Take a model chain of atoms, each with one s and one p orbital, where electrons hop only between neighbours. Cut it, leave the end atom unaltered, and a state can sit at the cut. Suppose someone gives us only that state's share on each site. Can we recover how strongly s and p couple, and how far apart their levels lie?

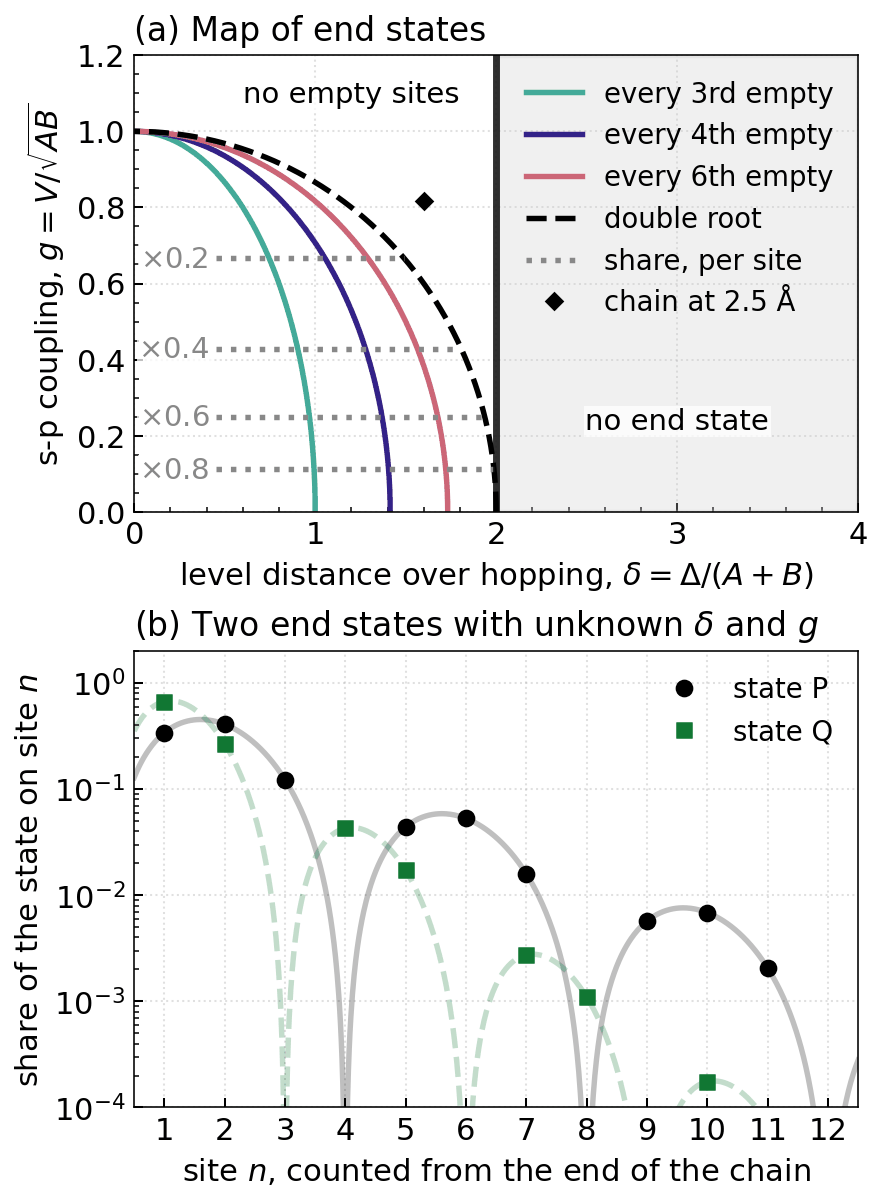

Start with the black circles in the lower panel. Look for the sites where a circle is missing: their spacing picks out one coloured curve in the upper panel. We are somewhere on that curve.

Now we need the decay. Neighbouring circles won't do, because the oscillation is mixed in. So I compare two sites one full period apart, 2 and 6. The share falls from about 0.4 to 0.05, a factor of 1/8 over four steps, or about 0.6 per step.

Up here, that is a dotted line, and it runs flat. In this region the state is two decaying waves interfering. Both shrink at the same rate, and the share falls per site by

$$\frac{1-g}{1+g}.$$

Here $g$ is the s-p coupling $V$ divided by $\sqrt{AB}$, with $A$ and $B$ the s-s and p-p hoppings. The level distance $\Delta$ has dropped out: it moves the empty sites but leaves this decay alone. A factor of 0.6 gives $g=0.25$.

Follow the ×0.6 line to our coloured curve, then go straight down to the axis and read $\delta=\Delta/(A+B)$. That was the missing parameter.

We can test it on a circle we haven't used. For this $g$, the model puts a share of $0.16\,(4-\delta^2)$ on the first site. Insert your $\delta$ and compare with the first black circle.

The green squares are yours. Sites 1 and 4 will give you the decay. One warning: the square at site 11 is missing only because it lies below the frame. Before you calculate anything, which state has the stronger s-p coupling?